# Fan-out limit of passive row copy

A DRAM row can be copied without reading it out: a source row is latched onto the bitlines, the sense amplifiers are switched off, and the destination rows are opened on the same, now floating, bitlines. The stored charge spreads over the additional cells, and the amplifiers are then switched on again. This page derives how many destination rows $M$ can be opened at once before the amplifiers restore the wrong value.

**Result.** Let the source cell and its bitline start at $V_{DD}$, and let all $M$ destination cells on that bitline hold 0. The settled bitline voltage is

$$V_M = V_{DD}\,\frac{C_b + C}{C_b + (M+1)\,C},$$

and it lies above $V_{DD}/2$ if and only if

$$M < 1 + \frac{C_b}{C}.$$

Here $C$ is the capacitance of one cell and $C_b$ that of the bitline without cells. A copy to a single row satisfies the condition for every positive $C_b/C$.

## 1. Premises and conventions

Voltages are measured from ground. A stored 1 is a cell voltage $V_{DD}$, a stored 0 is a cell voltage 0. The derivation treats one column, meaning one bitline with the cells that the opened rows connect to it. It uses these premises:

1. **Linear, equal capacitors.** Every cell has the same constant capacitance $C>0$, and the bitline has a constant capacitance $C_b>0$.
2. **Fixed surroundings.** The other electrodes of these capacitors (cell plates and the conductors around the bitline) keep their potentials from the moment the bitline is released until the amplifier decides. Columns therefore do not influence each other, and wordline steps inject no charge.
3. **Floating bitline.** During this interval no driver is connected to the bitline, and no charge leaks away.
4. **Source stays open.** The source wordline remains on while the destination wordlines are switched on.
5. **Complete sharing.** The access transistors conduct until no current flows. A conducting transistor without current has equal voltages at its two ends.
6. **Ideal amplifier.** When switched on again, the amplifier compares the bitline with a reference at $V_{DD}/2$. It drives the bitline to $V_{DD}$ if the bitline is above the reference, and to 0 if it is below. At equality the outcome is undetermined.

Premise 6 requires a reset of the reference side. Latching a 1 leaves the complementary bitline at 0, so that line must be brought to $V_{DD}/2$, or replaced by another reference, before the comparison.

## 2. Charge before and after

Let the cell plate be at the fixed potential $V_p$. The charge on the storage electrode of a cell at voltage $u$ is $C(u-V_p)$. Let the bitline have capacitances $c_k$ to conductors at fixed potentials $\varphi_k$, with $\sum_k c_k = C_b$. Its charge at voltage $v$ is

$$\sum_k c_k (v-\varphi_k) = C_b v - \sum_k c_k\varphi_k .$$

Consider the bitline, the source cell and the $M$ destination cells together. Before the destination cells open, the bitline and source are at $V_{DD}$ and the destinations at 0. The total charge is

$$Q_{\text{before}} = C_bV_{DD} + CV_{DD} + M C\cdot 0 - K,$$

$$K = \sum_k c_k\varphi_k + (M+1)\,C V_p .$$

After sharing, premise 5 puts all these electrodes at one voltage $V_M$. The total charge is then

$$Q_{\text{after}} = C_bV_M + (M+1)\,C V_M - K .$$

The constant $K$ is the same in both expressions because the surrounding potentials have not changed. By premise 3 the total charge is conserved, so $K$ cancels:

$$(C_b + C)\,V_{DD} = \big[C_b + (M+1)\,C\big]\,V_M .$$

Division by the bracket, which is positive, gives

$$V_M = V_{DD}\,\frac{C_b + C}{C_b + (M+1)\,C}. \tag{1}$$

The plate potential does not enter. The numerator counts the capacitance that was charged to $V_{DD}$; the denominator counts all capacitance that shares the charge.

With the ratio $r = C_b/C$, division of numerator and denominator by $C$ turns (1) into

$$\frac{V_M}{V_{DD}} = \frac{r+1}{r+1+M}. \tag{2}$$

## 3. The same voltage from the currents

Equation (1) can be confirmed by following the currents. For this section let each open access transistor be a constant conductance $g>0$. Let $v$ be the bitline voltage, $s$ the source cell voltage and $u$ the common voltage of the destination cells, which start equal and obey the same equation. Kirchhoff's current law gives

$$C_b\dot v = -g\,(v-s) - M g\,(v-u),$$

$$C\dot s = g\,(v-s), \qquad C\dot u = g\,(v-u).$$

Define $D = (M+1)v - s - Mu$. The first equation becomes $C_b\dot v = -gD$, and the sum of the cell equations, with weight $M$ on the second, gives $C(\dot s + M\dot u) = gD$. Hence

$$\dot D = (M+1)\dot v - (\dot s + M\dot u) = -g\left(\frac{M+1}{C_b}+\frac1C\right)D .$$

At the start $v=s=V_{DD}$ and $u=0$, so $D(0)=MV_{DD}$. Therefore

$$D(t) = M V_{DD}\,e^{-t/\tau}, \qquad \tau = \frac{C\,C_b}{g\,[C_b+(M+1)C]} .$$

Integration of $\dot v = -gD/C_b$ over all times yields

$$v(\infty) = V_{DD} - \frac{g M V_{DD}\,\tau}{C_b} = V_{DD}\left[1-\frac{MC}{C_b+(M+1)C}\right],$$

which is (1). The cells reach the same voltage: $s-u$ obeys $C\,\tfrac{d}{dt}(s-u) = -g(s-u)$ and decays to zero, and $D\to0$ with $s=u$ requires $v=u$.

Integration up to a finite time gives

$$v(t) = V_M + (V_{DD}-V_M)\,e^{-t/\tau}. \tag{3}$$

The bitline thus approaches $V_M$ from above. The fan-out limit concerns the settled voltage, which is the lowest value that the bitline reaches.

## 4. The condition for the right sign

The amplifier restores a 1 if $V_M > V_{DD}/2$. Subtracting $V_{DD}/2$ from (1) and using a common denominator gives the signal

$$V_M - \frac{V_{DD}}2 = \frac{V_{DD}}2\;\frac{2(C_b+C) - C_b-(M+1)C}{C_b+(M+1)C},$$

and, after collecting terms in the numerator,

$$V_M - \frac{V_{DD}}2 = \frac{V_{DD}}2\;\frac{C_b + C - MC}{C_b+(M+1)C}. \tag{4}$$

The denominator is positive, so the sign is that of $C_b+C-MC$. Since $C>0$,

$$V_M > \frac{V_{DD}}2 \iff M < 1+\frac{C_b}{C}. \tag{5}$$

Each step is an equivalence, so the condition is both necessary and sufficient under the premises. In words: the capacitance initially at 0, which is $MC$, must be smaller than the capacitance initially at $V_{DD}$, which is $C_b+C$.

The settled voltage $V_M/V_{DD}$ is compared with the reference at 1/2 for $C_b/C$ = 2, 4 and 8, with a source cell at $V_{DD}$, all destination cells at 0 and $M$ drawn as a continuous variable. Each curve falls as rows are added and meets the reference at $M = 1 + C_b/C$, which is 3, 5 and 9. To the left of its crossing the amplifier restores a 1, to the right a 0.

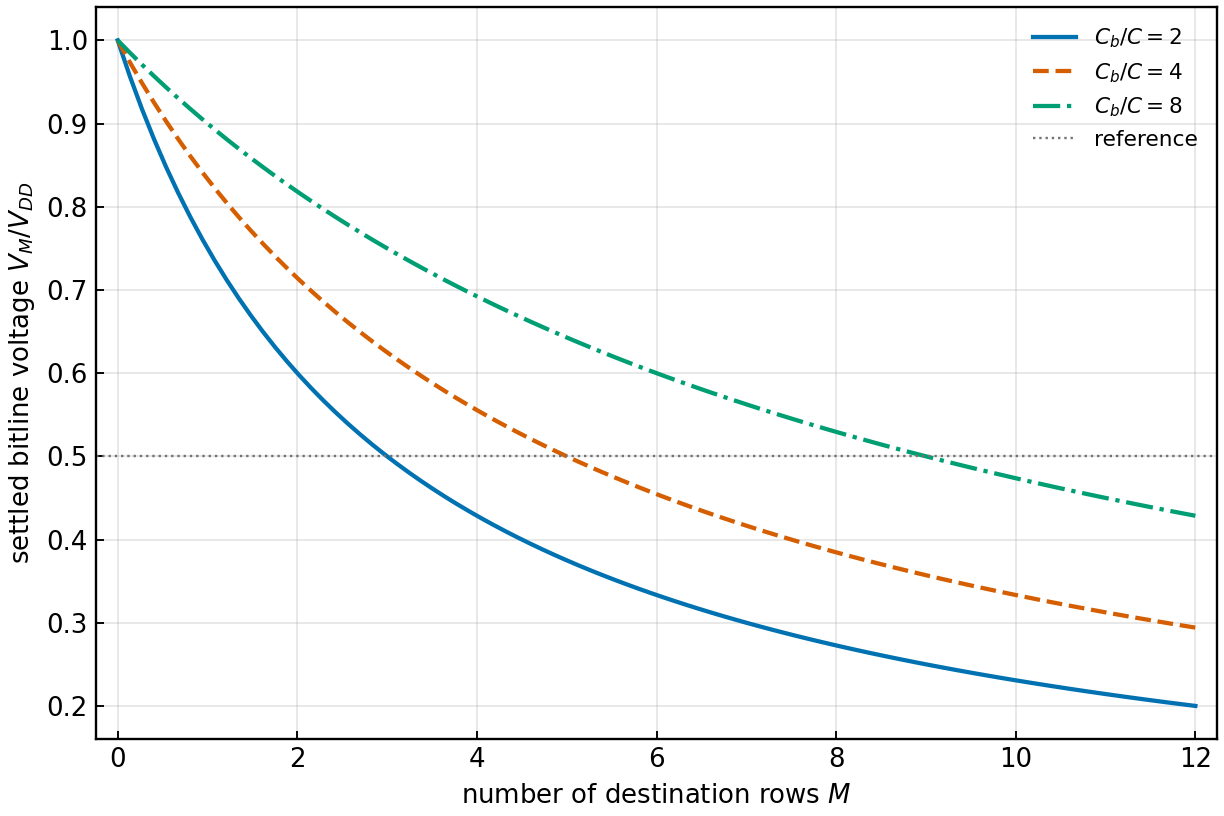

**Largest whole number of rows.** The inequality is strict. The largest permitted $M$ is therefore the largest integer below $1+r$, which is $\lceil r\rceil$, the smallest integer not below $r$. If $r$ is an integer, $M=r$ works and $M=r+1$ gives exact equality with the reference.

**One destination row.** For $M=1$, condition (5) reads $0 < C_b/C$, which premise 1 guarantees. The signal follows from (4):

$$V_1-\frac{V_{DD}}2 = \frac{V_{DD}}2\,\frac{C_b}{C_b+2C} > 0 .$$

The source cell and the destination cell contribute opposite deviations from $V_{DD}/2$ and cancel. The charge on the bitline decides the sign.

**After the decision.** All $M+1$ cells are still connected when the amplifier drives the bitline. If (5) holds, every one of them is restored to $V_{DD}$. If $M>1+r$, every one of them is driven to 0, including the source cell. Exceeding the limit in such a column thus destroys the original as well as the copy.

## 5. From one column to a whole row

A constant row holds the same bit in every column. The destination rows may hold any data, so the limit has to cover every column pattern.

**Source 1, mixed destinations.** Suppose $k$ of the $M$ destination cells in a column already hold 1. Their charge adds $kCV_{DD}$ to the left side of the charge balance, so

$$\frac{V}{V_{DD}} = \frac{r+1+k}{r+1+M}, \qquad V>\frac{V_{DD}}2 \iff M < 1+r+2k .$$

The voltage increases with $k$. The column with $k=0$ is the least favourable one, and it is the case of equation (5). If (5) holds, every column of an all-ones row is copied correctly, whatever the destinations held.

**Source 0.** Now the bitline and source cell start at 0. The least favourable destinations all hold 1, and charge conservation gives

$$V = V_{DD}\,\frac{MC}{C_b+(M+1)C} = V_{DD}-V_M .$$

This is below $V_{DD}/2$ exactly when $V_M$ is above it. The limit for an all-zeros row is the same. Since columns are independent by premise 2, the limit also guarantees the copy of a row with arbitrary data.

## 6. Which premise supplies which term

The two terms in $1+C_b/C$ have separate origins. Changing one premise at a time shows them.

**The bitline must be latched first.** Let the bitline start at $bV_{DD}$ with $0\le b\le1$, while the source cell starts at $V_{DD}$. The shared voltage is $V_{DD}(br+1)/(r+1+M)$, and it exceeds $V_{DD}/2$ if and only if

$$2(br+1) > r+1+M \iff M < 1+(2b-1)\,r .$$

For a latched bitline, $b=1$, this is (5). For a bitline at $V_{DD}/2$, $b=\tfrac12$, it becomes $M<1$: not even one opposing cell is allowed. The term $C_b/C$ is thus the contribution of the latched bitline charge.

**The source cell must stay open.** If the source wordline is closed before the destinations open, the source charge is missing from both sides of the balance. Then

$$\frac{V}{V_{DD}} = \frac{r}{r+M}, \qquad V>\frac{V_{DD}}2 \iff M<r .$$

The term 1 in (5) is the contribution of the source cell. Without it, a copy to one row requires $C_b>C$; with it, any positive $C_b$ suffices.

**The reference must be at $V_{DD}/2$.** If the comparison were made against a complementary line left at 0, the condition would be $V_M>0$. By (1) this holds for every finite $M$. The limit (5) therefore belongs to the stated reference and not to charge sharing alone.

## 7. An amplifier with an offset

The single-row guarantee was derived for an ideal amplifier. Suppose instead that the amplifier restores a 1 only if the bitline exceeds $V_{DD}/2+\delta$, with $0\le\delta<V_{DD}/2$. Equation (2) then gives the requirement

$$V_{DD}\,\frac{r+1}{r+1+M} > \frac{V_{DD}}2+\delta .$$

Both denominators and the right side are positive, so the inequality can be solved for $M$:

$$r+1+M < \frac{2V_{DD}\,(r+1)}{V_{DD}+2\delta},$$

$$M < (1+r)\,\frac{V_{DD}-2\delta}{V_{DD}+2\delta}. \tag{6}$$

For $\delta=0$ this returns (5). A positive offset lowers the limit, because the fraction is then below 1. For one destination row the offset must satisfy

$$\delta < \frac{V_{DD}}2\,\frac{r}{r+2},$$

which is the single-row signal from section 4. The guarantee for every $C_b/C$ is thus lost as soon as $\delta$ is positive: the right side tends to zero with $r$.

## 8. Copying in several rounds

The limit applies to the number of rows opened in one round. After a successful round, the amplifier has restored all connected cells. If these cells stay open, they can all act as sources in the next round.

Let $s$ cells and the bitline be latched at $V_{DD}$. The amplifier is switched off, the reference is reset to $V_{DD}/2$, and $M$ further cells holding 0 are opened. Charge conservation now reads $(r+s)V_{DD} = (r+s+M)V$, so

$$V>\frac{V_{DD}}2 \iff M < r+s .$$

For integer $r$ the largest permitted batch is $r+s-1$. The first round has $s=1$ and a batch of $r$ rows. The next has $s=r+1$ and a batch of $2r$ rows. In general, adding a largest batch changes $s$ to $s' = 2s+r-1$, so the following batch is

$$r+s'-1 = 2\,(r+s-1),$$

twice the previous one. After $n$ rounds the number of destination rows is the geometric sum

$$\sum_{j=0}^{n-1} 2^j r = r\,(2^n-1).$$

This count assumes the ideal amplifier in every round. With $M=r+s-1$ the signal is

$$V-\frac{V_{DD}}2 = \frac{V_{DD}}{2}\,\frac{1}{2(r+s)-1},$$

which tends to zero as $s$ grows. With a fixed positive offset, batches of this size therefore fail after a finite number of rounds.

## 9. Illustration: a constant row copied to seven rows

Take an all-ones source row, $C_b/C=8$, $M=7$ and $V_{DD}$ = 1.1 V. The least favourable column has seven destination cells at 0.

**Limit.** Condition (5) requires $M<1+8=9$. Seven rows satisfy it.

**Shared voltage.** In units of $C$, the capacitance initially at $V_{DD}$ is $8+1=9$, and the total capacitance after opening is $8+1+7=16$. Thus

$$V_7 = \frac{9}{16}\,V_{DD},$$

which is 0.6188 V. The reference is at 0.550 V, so the signal is 68.8 mV. It is positive, and the ideal amplifier restores all eight connected cells to 1.

The same column with other numbers of destination rows gives:

| $M$ | $V_M/V_{DD}$ | $V_M$ (V) | $V_M-V_{DD}/2$ (mV) | Restored value |
|---|---|---|---|---|
| 1 | 9/10 | 0.990 | 440 | 1 |
| 7 | 9/16 | 0.619 | 68.8 | 1 |
| 8 | 9/17 | 0.582 | 32.4 | 1 |
| 9 | 1/2 | 0.550 | 0 | undetermined |
| 10 | 9/19 | 0.521 | −28.9 | 0 |

The copy to seven rows is therefore correct for an ideal amplifier, with room for one more row. By section 7, it also remains correct for an amplifier whose offset $\delta$ is below 68.8 mV.